# Maximum yield of GeF₃ between GeF₄ and GeF₂

## The question and the answer

An ion source is fed with GeF₄. Electrons in its plasma strip fluorine atoms from the molecules one at a time:

$$\text{GeF}_4 \xrightarrow{\;k_1\;} \text{GeF}_3 \xrightarrow{\;k_2\;} \text{GeF}_2 .$$

Write A for GeF₄, B for GeF₃ and C for GeF₂. The rates $k_1$ and $k_2$ are probabilities per unit time that a given molecule dissociates. A molecule also has a probability per unit time $1/\tau$ of leaving the source, and $\tau$ is the residence time.

**Predict.** Picture $\tau$ very short, then very long. How much GeF₃ leaves the source in each case?

With a very short $\tau$, GeF₄ leaves before it has reacted. With a very long $\tau$, GeF₃ has time to lose its next fluorine atom. The GeF₃ fraction is small at both ends, so it has a maximum in between. The result to be derived is

$$\boxed{\;\tau^*=\frac{1}{\sqrt{k_1k_2}},\qquad y_B^{\max}=\frac{1}{\left(1+\sqrt{k_2/k_1}\right)^2}\;}$$

## Conventions and shared premises

The fraction $y_B$ counts germanium: it is the number of GeF₃ molecules divided by the number of all germanium-bearing molecules. Released fluorine is not in the denominator. The fraction describes the neutral gas, not the ion beam.

Both derivations use these premises:

1. The feed is pure GeF₄.
2. Dissociation is first order, stepwise and irreversible. Recombination with fluorine and the direct step from A to C are left out.
3. The source is well mixed, and every germanium-bearing molecule has the same exit rate $1/\tau$, whatever its state. Removal by ionisation or by wall reactions is left out.
4. The rates $k_1$ and $k_2$ are positive and stay fixed while $\tau$ is varied.

If GeF₂ dissociates further, let C stand for all germanium that has passed beyond GeF₃. The balance of B is unchanged, because nothing returns from C.

## Route 1: balance the populations

This route counts molecules in the source at steady state.

### Step 1: write the balances

Let $N_A$, $N_B$ and $N_C$ be the numbers of molecules in the source, and let $\Phi$ be the number of GeF₄ molecules fed per unit time.

**Predict.** GeF₃ has one way in and two ways out. What are the three terms in its balance?

It is formed at the rate $k_1N_A$, dissociates at the rate $k_2N_B$ and leaves at the rate $N_B/\tau$. At steady state the three balances are

$$0=\Phi-k_1N_A-\frac{N_A}{\tau},$$

$$0=k_1N_A-k_2N_B-\frac{N_B}{\tau},$$

$$0=k_2N_B-\frac{N_C}{\tau}.$$

Add them. The dissociation terms cancel in pairs, which leaves

$$N_A+N_B+N_C=\Phi\tau .$$

This total is the denominator of each fraction, so $y_i=N_i/(\Phi\tau)$. The outflow has the same composition as the gas inside: species $i$ leaves at the rate $N_i/\tau$, and division by the total outflow $\Phi$ again gives $y_i$.

### Step 2: solve from the top of the chain

The first balance gives $N_A=\Phi\tau/(1+k_1\tau)$, hence

$$y_A=\frac{1}{1+k_1\tau}.$$

The second gives $N_B=k_1\tau N_A/(1+k_2\tau)$, hence

$$y_B=\frac{k_1\tau}{(1+k_1\tau)(1+k_2\tau)}.$$

The third gives $y_C=k_2\tau\,y_B$.

**Check yourself.** Does $y_B$ vanish at both ends, as predicted?

For small $\tau$ the denominator tends to 1 and $y_B$ tends to zero as $k_1\tau$. For large $\tau$ the denominator grows as $\tau^2$ and the numerator as $\tau$, so $y_B$ tends to zero again.

### Step 3: turn the fraction over

The quotient rule would work, but the reciprocal is simpler. Since $y_B$ is positive, it is largest where $1/y_B$ is smallest.

**Predict.** Expand $(1+k_1\tau)(1+k_2\tau)$ and divide by $k_1\tau$. Which terms still depend on $\tau$?

$$\frac{1}{y_B}=1+\frac{k_2}{k_1}+\frac{1}{k_1\tau}+k_2\tau .$$

Two terms vary. The term $1/(k_1\tau)$ is the penalty for leaving too early, and $k_2\tau$ is the penalty for staying too long.

### Step 4: find the minimum

Differentiate with respect to $\tau$:

$$\frac{d}{d\tau}\frac{1}{y_B}=-\frac{1}{k_1\tau^2}+k_2 .$$

This vanishes for positive $\tau$ at

$$\tau^*=\frac{1}{\sqrt{k_1k_2}} .$$

The second derivative, $2/(k_1\tau^3)$, is positive for every positive $\tau$. The reciprocal is therefore strictly convex, and the stationary point is its one global minimum.

**Predict.** How do the two penalties compare at this point?

They are equal, since $1/(k_1\tau^*)=\sqrt{k_2/k_1}$ and $k_2\tau^*=\sqrt{k_2/k_1}$. Therefore

$$\frac{1}{y_B^{\max}}=1+2\sqrt{\frac{k_2}{k_1}}+\frac{k_2}{k_1}
=\left(1+\sqrt{\frac{k_2}{k_1}}\right)^2 .$$

Inversion gives the boxed yield and completes the first derivation.

## Route 2: follow one germanium atom

Now set the balances aside. Follow a single germanium atom from the moment it enters as GeF₄, and ask for the probability $Y$ that it leaves as GeF₃. No formula from Route 1 is used.

### Step 1: the chance of being GeF₃ at age t

Suppose that the atom is still in the source at age $t$. To be in GeF₃ then, it must have made the first step at some earlier age $v$ and not yet the second.

**Predict.** What are the two factors for a given $v$?

The first step falls between $v$ and $v+dv$ with probability $k_1e^{-k_1v}\,dv$. The new GeF₃ survives the remaining time with probability $e^{-k_2(t-v)}$. Sum over $v$, taking $k_1\neq k_2$ for now:

$$P_B(t)=\int_0^t k_1e^{-k_1v}e^{-k_2(t-v)}\,dv
=\frac{k_1}{k_2-k_1}\left(e^{-k_1t}-e^{-k_2t}\right).$$

### Step 2: average over the exit age

The exit rate $1/\tau$ does not depend on age or chemical state. The exit age is thus independent of the chemistry and has the probability density $e^{-t/\tau}/\tau$. For either rate $k$,

$$\int_0^\infty \frac{e^{-t/\tau}}{\tau}\,e^{-kt}\,dt=\frac{1}{1+k\tau}.$$

The probability of leaving as GeF₃ is therefore

$$Y=\frac{k_1}{k_2-k_1}\left[\frac{1}{1+k_1\tau}-\frac{1}{1+k_2\tau}\right].$$

### Step 3: use logarithmic variables

Calculus is not needed to find the maximum. Define

$$s=\ln\!\left(\tau\sqrt{k_1k_2}\right),\qquad d=\tfrac12\ln\frac{k_2}{k_1}.$$

The variable $s$ carries the residence time, while $d$ is fixed by the rates.

**Predict.** What do $k_1\tau$ and $k_2\tau$ become?

They become $k_1\tau=e^{s-d}$ and $k_2\tau=e^{s+d}$. Now use

$$\frac{1}{1+e^x}=\frac12\left(1-\tanh\frac{x}{2}\right).$$

The bracket in $Y$ turns into a difference of hyperbolic tangents:

$$\frac12\left[\tanh\frac{s+d}{2}-\tanh\frac{s-d}{2}\right].$$

For any $a$ and $b$,

$$\tanh a-\tanh b=\frac{\sinh(a-b)}{\cosh a\cosh b},$$

$$\cosh a\cosh b=\tfrac12\left[\cosh(a+b)+\cosh(a-b)\right].$$

Here $a-b=d$ and $a+b=s$, so the bracket equals $\sinh d/(\cosh s+\cosh d)$. The prefactor is

$$\frac{k_1}{k_2-k_1}=\frac{1}{e^{2d}-1}=\frac{e^{-d}}{2\sinh d}.$$

The factor $\sinh d$ cancels:

$$Y=\frac{e^{-d}}{2\left(\cosh s+\cosh d\right)} .$$

For equal rates $k$, the integral in Step 1 gives $P_B=kt\,e^{-kt}$. Its average over exit ages is $k\tau/(1+k\tau)^2$. With $k\tau=e^s$ this is $1/(2\cosh s+2)$, which is the formula above at $d=0$. The formula thus covers all positive rates.

### Step 4: read off the maximum

**Predict.** The residence time now appears in one place, $\cosh s$. Which $s$ makes $Y$ largest?

The function $\cosh s$ has its single minimum, 1, at $s=0$. There $\tau\sqrt{k_1k_2}=1$, so $\tau^*=1/\sqrt{k_1k_2}$. Since $2(1+\cosh d)=(e^{d/2}+e^{-d/2})^2$,

$$Y^{\max}=\frac{e^{-d}}{\left(e^{d/2}+e^{-d/2}\right)^2}=\frac{1}{\left(1+e^{d}\right)^2}.$$

Finally, $e^d=\sqrt{k_2/k_1}$ gives the boxed yield again.

## What each route assumes

Both routes need the four shared premises. They put them to work in different ways.

**Route 1** assumes a steady feed and steady populations. It needs the mean rates of formation, dissociation and outflow, but not the distribution of exit ages. Its balances can be altered species by species, as Problem 4 shows.

**Route 2** assumes that each molecule dissociates and leaves at random, with constant probabilities per unit time, and that its exit age is independent of its chemical state. It does not need a steady feed: with constant $k_1$, $k_2$ and $\tau$, each entering atom has the same probability $Y$, whenever it enters. Its exit-age density can be replaced by another, as Problem 3 shows.

The routes meet because, at steady state, the fraction of germanium that leaves as GeF₃ equals the probability that one entering atom does so.

## A model source in numbers

Let the dissociation rates be $k_1=n_eK_1$ and $k_2=n_eK_2$, where $n_e$ is the electron density and $K_1$, $K_2$ are rate coefficients. The following values are assumed for a model source and are not measured properties of the germanium fluorides:

- electron density $n_e$: 10¹⁰ cm⁻³
- first rate coefficient $K_1$: 4 × 10⁻⁹ cm³/s
- second rate coefficient $K_2$: 9 × 10⁻⁹ cm³/s
- source volume: 100 cm³

The rates are $k_1$ = 40 s⁻¹ and $k_2$ = 90 s⁻¹. The best residence time is 16.7 ms, and the peak GeF₃ fraction is 0.160. For a well-mixed volume, the volumetric outflow is the volume divided by $\tau$. At the peak it is 6000 cm³/s.

**Predict.** Halve the residence time, then double it. Which change costs more GeF₃?

| Residence time | GeF₄ | GeF₃ | GeF₂ and beyond |
|---|---|---|---|
| $\tau^*/2$ | 0.750 | 0.143 | 0.107 |
| $\tau^*$ | 0.600 | 0.160 | 0.240 |
| $2\tau^*$ | 0.429 | 0.143 | 0.429 |

Neither costs more. Halving and doubling change the sign of $s$, and $\cosh s$ is even. The remaining gas does differ: the short residence time leaves more GeF₄, and the long one makes more GeF₂.

The residence time $\tau$ runs along a logarithmic axis in the plot of the three germanium fractions, with the rates fixed at $k_1$ = 40 s⁻¹ and $k_2$ = 90 s⁻¹. The GeF₃ curve is symmetric about its peak at $\tau^*$, while GeF₄ falls steadily and the fraction of GeF₂ and beyond rises.

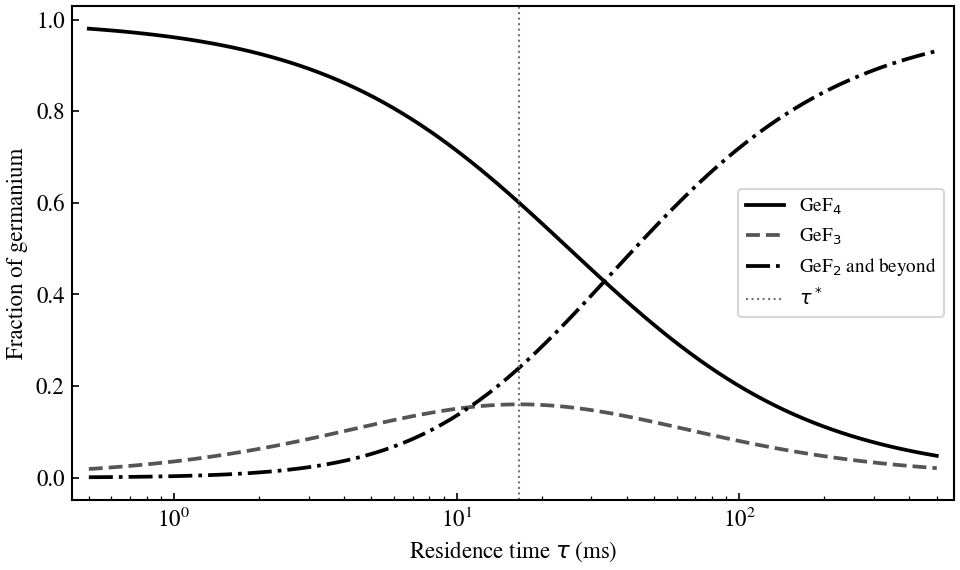

**Predict.** Double the electron density at fixed $K_1$ and $K_2$. What happens to the peak?

Both rates double, so $\tau^*$ halves. Their ratio is unchanged, and so is the peak fraction. In this model, the electron density sets where the peak lies, while $K_2/K_1$ sets how high it is.

## Problems with solutions

**Problem 1: a target yield.** Which ratio $k_2/k_1$ gives a peak GeF₃ fraction of 0.4?

*Solution.* Solve the boxed yield for the ratio:

$$\frac{k_2}{k_1}=\left(\frac{1}{\sqrt{y_B^{\max}}}-1\right)^2 .$$

The required ratio is 0.338. The second dissociation must be slower than the first.

**Problem 2: the working window.** For the model source, by what factor may $\tau$ differ from $\tau^*$ if the GeF₃ fraction is to stay at or above 0.9 of its peak?

*Solution.* Divide the Route 2 formula by its value at $s=0$ and call the permitted ratio $f$:

$$\frac{1+\cosh d}{\cosh s+\cosh d}\ge f
\quad\Longrightarrow\quad
\cosh s\le\frac{1+\cosh d}{f}-\cosh d .$$

The factor at the limit is $e^{|s|}$, which is 1.95. The window runs from 8.55 ms to 32.5 ms.

**Problem 3: equal ages.** Replace the well-mixed source by a model flow in which every molecule leaves at the same age $t$. Is the best GeF₃ fraction higher or lower?

*Solution.* The fraction is now $P_B(t)$ itself. The well-mixed yield is an average of $P_B$ over exit ages, and an average cannot exceed the largest value. The equal-age peak is therefore at least as high. For $k_1\ne k_2$, setting $dP_B/dt=0$ gives $k_1e^{-k_1t}=k_2e^{-k_2t}$, so

$$t^*=\frac{\ln(k_2/k_1)}{k_2-k_1},\qquad
P_B(t^*)=\left(\frac{k_1}{k_2}\right)^{k_2/(k_2-k_1)} .$$

With the rates of the model source, the peak is 0.232, against 0.160 in the well-mixed case.

**Problem 4: exit through a small aperture.** Let the molecules leave by effusion at a common gas temperature. The exit rate is then proportional to $m^{-1/2}$, where $m$ is the molecular mass. What is the largest GeF₃ fraction of the germanium outflow?

*Solution.* Give A and B their own residence times $\tau_A$ and $\tau_B=g\tau_A$, with $g=\sqrt{m_B/m_A}$. The Route 1 balances become

$$N_A=\frac{\Phi\tau_A}{1+k_1\tau_A},\qquad
N_B=\frac{k_1N_A\tau_B}{1+k_2\tau_B}.$$

The GeF₃ fraction of the outflow is

$$\frac{N_B}{\Phi\tau_B}=\frac{k_1\tau_A}{(1+k_1\tau_A)(1+gk_2\tau_A)} .$$

This is the earlier expression with $k_2$ replaced by $gk_2$. The maximum is therefore

$$\frac{1}{\left(1+\sqrt{gk_2/k_1}\right)^2}
\quad\text{at}\quad
\tau_A=\frac{1}{\sqrt{gk_1k_2}} .$$

With atomic masses of 72.63 amu for germanium and 18.998 amu for fluorine, $g$ is 0.934. The peak fraction in the model outflow is 0.167, compared with 0.160 for equal exit rates. GeF₃ is lighter than GeF₄, leaves sooner and has less time to dissociate.